# Zero bow does not mean zero overlay: doubling by a backside film

A stressed film on the front of a wafer bends the wafer and changes its in-plane size. The problems below show that an equal film on the back cancels the bending and doubles the size change of the flattened wafer. The last problem applies this to oxidised silicon.

## Premises and conventions

**Wafer.** The wafer is a disc of radius $R$ and uniform thickness $h\ll R$, with its midplane at $z=0$ and its front face at $z=+h/2$. It is linearly elastic and either isotropic or cubic, with $x,y,z$ along the cube axes. Gravity is left out, and all states are compared at the same temperature.

**Strain.** We use thin-plate theory with small strains and small slopes: $\sigma_{zz}=0$, and normals to the midplane stay straight and normal. The midplane has in-plane displacement $\mathbf u$ and deflection $w$ along $+z$. The in-plane strain tensor at height $z$ is then given by the von Kármán relations

$$\varepsilon=e-z\kappa,\qquad e_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)+\tfrac12\,\partial_iw\,\partial_jw,\qquad \kappa_{ij}=\partial_i\partial_jw. \tag{1}$$

The bow is $B=w(R)-w(0)$, positive when the front face is concave.

**Films.** Each film is bonded, uniform and isotropic, and its thickness $t\ll h$ lets us place it at $z=\pm h/2$. On the unstrained wafer it carries an equibiaxial stress $\sigma$, with tension positive. Its force per unit length is $F=\sigma t$, written $F_f$ for the front and $F_b$ for the back. A strain $\varepsilon$ changes the film's energy per unit area by $F\operatorname{tr}\varepsilon$ plus a quadratic term. That term, the film's own stiffness, is dropped except in Problem 7.

**Support.** A *free* wafer carries no external load. A *flattened* wafer is held at $w=0$ by an ideal chuck that exerts no in-plane force. Equilibrium is the state of least energy, with rigid motions discarded.

## Problem 1. The biaxial modulus

Find the elastic energy density of the wafer in terms of the in-plane strain. How does it change when a uniform dilation is added?

**Solution.** Without transverse shear, the energy density of a cubic crystal is

$$\tfrac12C_{11}(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2)+C_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx})+2C_{44}\varepsilon_{xy}^2 .$$

The condition $\sigma_{zz}=0$ gives $\varepsilon_{zz}=-(C_{12}/C_{11})(\varepsilon_{xx}+\varepsilon_{yy})$. Substitution leaves

$$W(\varepsilon)=\frac M4(\varepsilon_{xx}+\varepsilon_{yy})^2+\frac{C_{11}-C_{12}}4(\varepsilon_{xx}-\varepsilon_{yy})^2+2C_{44}\varepsilon_{xy}^2, \tag{2}$$

with the biaxial modulus

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}. \tag{3}$$

A stable crystal has $C_{11}-C_{12}>0$, $C_{11}+2C_{12}>0$ and $C_{44}>0$, so $W$ is positive for every nonzero strain.

An isotropic solid with Young's modulus $E$ and Poisson's ratio $\nu$ has $C_{11}=(1-\nu)E/[(1+\nu)(1-2\nu)]$ and $C_{12}=\nu C_{11}/(1-\nu)$. Equation (3) then becomes $M=E/(1-\nu)$.

Let $I$ be the two-dimensional unit tensor. Adding a dilation $cI$ leaves the last two terms of (2) unchanged, so

$$W(\varepsilon+cI)=W(\varepsilon)+Mc\operatorname{tr}\varepsilon+Mc^2. \tag{4}$$

## Problem 2. Sum and difference of the film forces

Write the energy of the wafer with both films as a constant plus two non-negative terms.

**Solution.** Integrate $W(e-z\kappa)$ over the thickness. The cross term is odd in $z$ and drops out, leaving $hW(e)+h^3W(\kappa)/12$. The films add

$$F_f\operatorname{tr}\left(e-\tfrac h2\kappa\right)+F_b\operatorname{tr}\left(e+\tfrac h2\kappa\right)=S\operatorname{tr}e-\tfrac h2\,\Delta\operatorname{tr}\kappa,$$

where $S=F_f+F_b$ and $\Delta=F_f-F_b$. Define

$$e_0=-\frac{S}{Mh},\qquad \kappa_0=\frac{6\Delta}{Mh^2}. \tag{5}$$

Completing both squares with (4) gives the total energy

$$U=\int\left[h\,W(e-e_0I)+\frac{h^3}{12}W(\kappa-\kappa_0I)\right]dA-\pi R^2\,\frac{S^2+3\Delta^2}{Mh}. \tag{6}$$

The sum of the forces sets the preferred midplane strain $e_0$, and their difference sets the preferred curvature $\kappa_0$.

## Problem 3. The free wafer in linear theory

Drop the term quadratic in $w$ from (1). Find the bow and the strain of the front surface.

**Solution.** The fields $\mathbf u$ and $w$ now enter separate terms of (6). Both terms vanish for $\mathbf u=e_0\mathbf r$ and $w=\kappa_0r^2/2$, where $\mathbf r$ is the in-plane position measured from the centre. This state is therefore the minimum. Its curvature $\kappa_0$ is Stoney's formula with the force difference in place of a single film force, and its bow is

$$B_{\rm lin}=\frac{\kappa_0R^2}{2}=\frac{3(F_f-F_b)R^2}{Mh^2}. \tag{7}$$

At $z=h/2$ the strain in every in-plane direction is

$$\varepsilon_{\rm free}=e_0-\frac h2\kappa_0=-\frac{4F_f-2F_b}{Mh}. \tag{8}$$

For a front film alone, one quarter of this strain comes from the midplane and three quarters come from bending.

## Problem 4. The bow at larger deflection

Keep all of (1). Minimise (6) within the trial family $w=kr^2/2$, $u_r=(e_0+a)r+br^3$, with no hoop displacement, and compare the bow with (7).

**Solution.** The radial and hoop components of $e-e_0I$ are $a+(3b+k^2/2)r^2$ and $a+br^2$. With $p=4b+k^2/2$, their sum is $s=2a+pr^2$ and their difference is $d=(p+k^2/2)r^2/2$.

At polar angle $\theta$, the second and third terms of (2) contain $d^2\cos^22\theta$ and $d^2\sin^22\theta$. The angular average of $W$ is

$$\frac M4s^2+\frac G2d^2,\qquad G=\frac{C_{11}-C_{12}}4+\frac{C_{44}}2 .$$

Averaging over the disc and minimising over $a$ gives $a=-pR^2/4$. The first term of (6), per unit area, is then

$$\frac{hR^4}{48}\left[Mp^2+2G\left(p+\frac{k^2}2\right)^2\right].$$

This is least at $p=-Gk^2/(M+2G)$, which leaves

$$\frac{U}{\pi R^2}=\frac{Mh^3}{12}(k-\kappa_0)^2+\frac{MG\,hR^4k^4}{96(M+2G)}+\text{const}.$$

Setting the derivative with respect to $k$ to zero and using $B=kR^2/2$ gives

$$B\left[1+\frac{G}{M+2G}\,\frac{B^2}{h^2}\right]=B_{\rm lin}. \tag{9}$$

Within this family the linear bow is recovered for $|B|\ll h$. The sum $S$ is absent from (9), so the bow carries no information about it.

## Problem 5. Flattening and balancing

A wafer carries a front film of force $F\ne0$. Find its strain when flattened. Then find the backside force that removes the bow, and the flattened strain that results.

**Solution.** The chuck imposes $w=0$, so $\kappa=0$ and the bending term of (6) is fixed. The term quadratic in $w$ vanishes from (1), so the linearisation of Problem 3 is not needed. The first term of (6) is zero for $\mathbf u=e_0\mathbf r$. The strain is then the same at every depth, including the front surface:

$$\varepsilon_{\rm flat}=e_0=-\frac{F_f+F_b}{Mh}. \tag{10}$$

By (7), zero linear bow requires $F_b=F$. This choice makes $\kappa_0=0$, and the flat state with $\mathbf u=e_0\mathbf r$ makes both non-negative terms of (6) vanish. The balanced wafer is therefore flat without a chuck, in the nonlinear theory as well and for either sign of $F$.

The same choice raises $S$ from $F$ to $2F$. Write $\varepsilon_1$ and $\varepsilon_2$ for the flattened strains with one film and with two. For an isotropic wafer,

$$\boxed{\;\varepsilon_1=-\frac{(1-\nu)F}{Eh}\quad\longrightarrow\quad\varepsilon_2=-\frac{2(1-\nu)F}{Eh}\;} \tag{11}$$

For a cubic (001) wafer, $E/(1-\nu)$ is replaced by $M$ from (3). The two films act on opposite sides of the midplane, so their moments cancel while their forces add.

The doubling refers to the flattened wafer. On the free wafer, (8) shows that the front-surface strain falls from $-4F/(Mh)$ to $-2F/(Mh)$.

No uniform backside film removes both the bow and the flattened strain, because $\Delta=0$ and $S=0$ together require $F=0$. The choice $F_b=-F$ removes the flattened strain and doubles the linear bow.

The strains (8) and (10), in units of $\varepsilon_1$, and the linear bow (7), in units of its value $B_1$ for the front film alone, are plotted against $F_b/F$ at fixed front force $F_f=F$. As the backside force goes from $-F$ to $F$, the bow falls from $2B_1$ to zero while the flattened strain goes from zero to $2\varepsilon_1$, so the two never vanish together. At the balance point $F_b=F$, on the right edge, the free and flattened strains meet because the wafer is flat without a chuck.

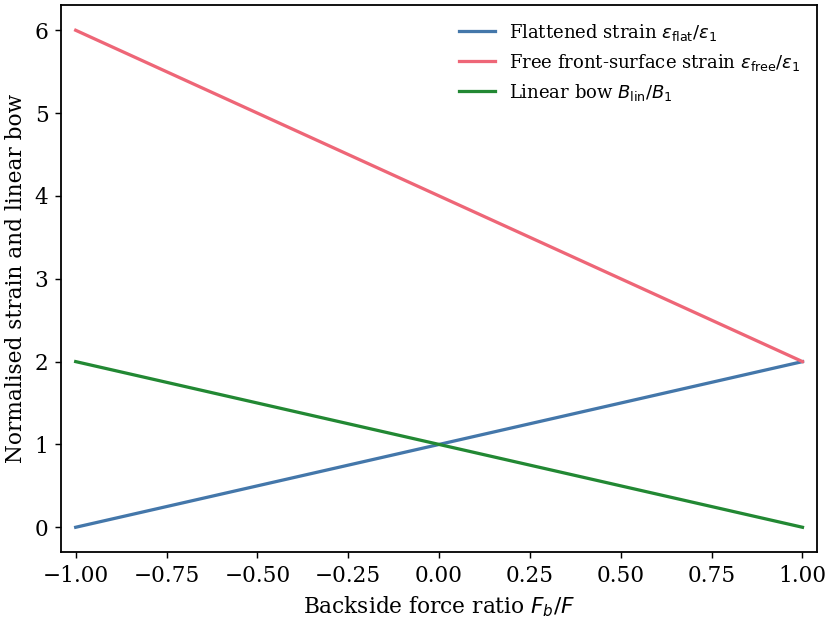

## Problem 6. From strain to overlay

A first pattern is exposed on the flattened wafer when the force sum is $S_{\rm I}$, and it then moves with the front surface. A second pattern is exposed on the flattened wafer at the same nominal positions when the sum is $S_{\rm II}$. Centre and orientation are aligned. Find the overlay error $\boldsymbol\delta$, defined as the position of the first pattern minus that of the second.

**Solution.** By (10), the wafer dilates about its centre between the exposures by the change in $e_0$. To first order in strain,

$$\boldsymbol\delta(\mathbf r)=-\frac{S_{\rm II}-S_{\rm I}}{Mh}\,\mathbf r. \tag{12}$$

Let the first exposure be made on the bare wafer. A front film then gives $\boldsymbol\delta=\varepsilon_1\mathbf r$, and a balanced pair gives $\boldsymbol\delta=2\varepsilon_1\mathbf r$. In the second case the wafer has zero bow at both exposures, yet the overlay error is twice as large.

The error (12) is a pure magnification. Scaling the second pattern about the wafer centre by $1-(S_{\rm II}-S_{\rm I})/(Mh)$ cancels it, and the balancing film doubles the required departure of this factor from one. Films whose forces are the same at both exposures contribute nothing to (12).

## Problem 7. The stiffness of the films

Restore the quadratic term in the film energy for $n=1$ or $2$ identical films of biaxial modulus $M_f$. What becomes of the factor of two?

**Solution.** On the flattened wafer the films and the substrate share the strain $\varepsilon_nI$. By (4), each film stores an additional $M_ft\,\varepsilon_n^2$ per unit area. The energy per unit area is

$$(Mh+nM_ft)\,\varepsilon_n^2+2nF\varepsilon_n .$$

With $\eta=M_ft/(Mh)$, minimisation gives

$$\varepsilon_n=-\frac{nF}{Mh\,(1+n\eta)},\qquad \frac{\varepsilon_2}{\varepsilon_1}=\frac{2(1+\eta)}{1+2\eta}. \tag{13}$$

The ratio falls short of two by $2\eta/(1+2\eta)$, and (11) is the limit $\eta\to0$.

## Problem 8. A 200 mm silicon wafer with oxide on both faces

Take a Si(001) wafer of diameter 200 mm and an assumed silicon thickness of 725 µm, the same in every state. The compiled elastic constants (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa.

Model the thermal oxide on each face by an assumed thickness of 500 nm, an assumed compressive stress of magnitude 300 MPa and an assumed biaxial modulus of 85 GPa. The results belong to this model.

(a) Compare the wafer oxidised on both faces with the same wafer after its back oxide is stripped. Refer the overlay to a first exposure on the bare wafer.

(b) Evaluate the corrections of Problems 4 and 7.

(c) Find the overlay error if the first exposure is instead made with both oxides present and the second after the strip.

**Solution.** (a) Equation (3) gives $M$ = 180.2 GPa, and each oxide has $F$ = −150 N/m. Equations (7), (10) and (12) give the following values.

| State | Linear bow (µm) | Flattened strain | Radial overlay error at $r=R$ (nm) |
|---|---|---|---|
| Bare | 0 | 0 | 0 |
| Front oxide alone | −47.5 | 1.15 × 10⁻⁶ | 115 |
| Oxide on both faces | 0 | 2.30 × 10⁻⁶ | 230 |

The strains are positive: the compressive oxide stretches the silicon and carries the first pattern outward. The negative bow means that the front face is convex.

(b) With the front oxide alone, $|B_{\rm lin}|/h$ = 0.0655 and $G$ = 65.2 GPa. Solving (9) reduces the magnitude of the bow by 0.090 %. The stiffness ratio is $\eta$ = 3.25 × 10⁻⁴, so (13) gives $\varepsilon_2/\varepsilon_1$ = 1.9993.

(c) The strip changes $S$ from $2F$ to $F$. By (12), the radial error at the rim is $FR/(Mh)$ = −115 nm, directed inward.

Of the two oxidised states, the one with zero bow lies farther from the size of the bare wafer. Its first pattern is displaced by 230 nm at the rim, against 115 nm for the bowed wafer held flat.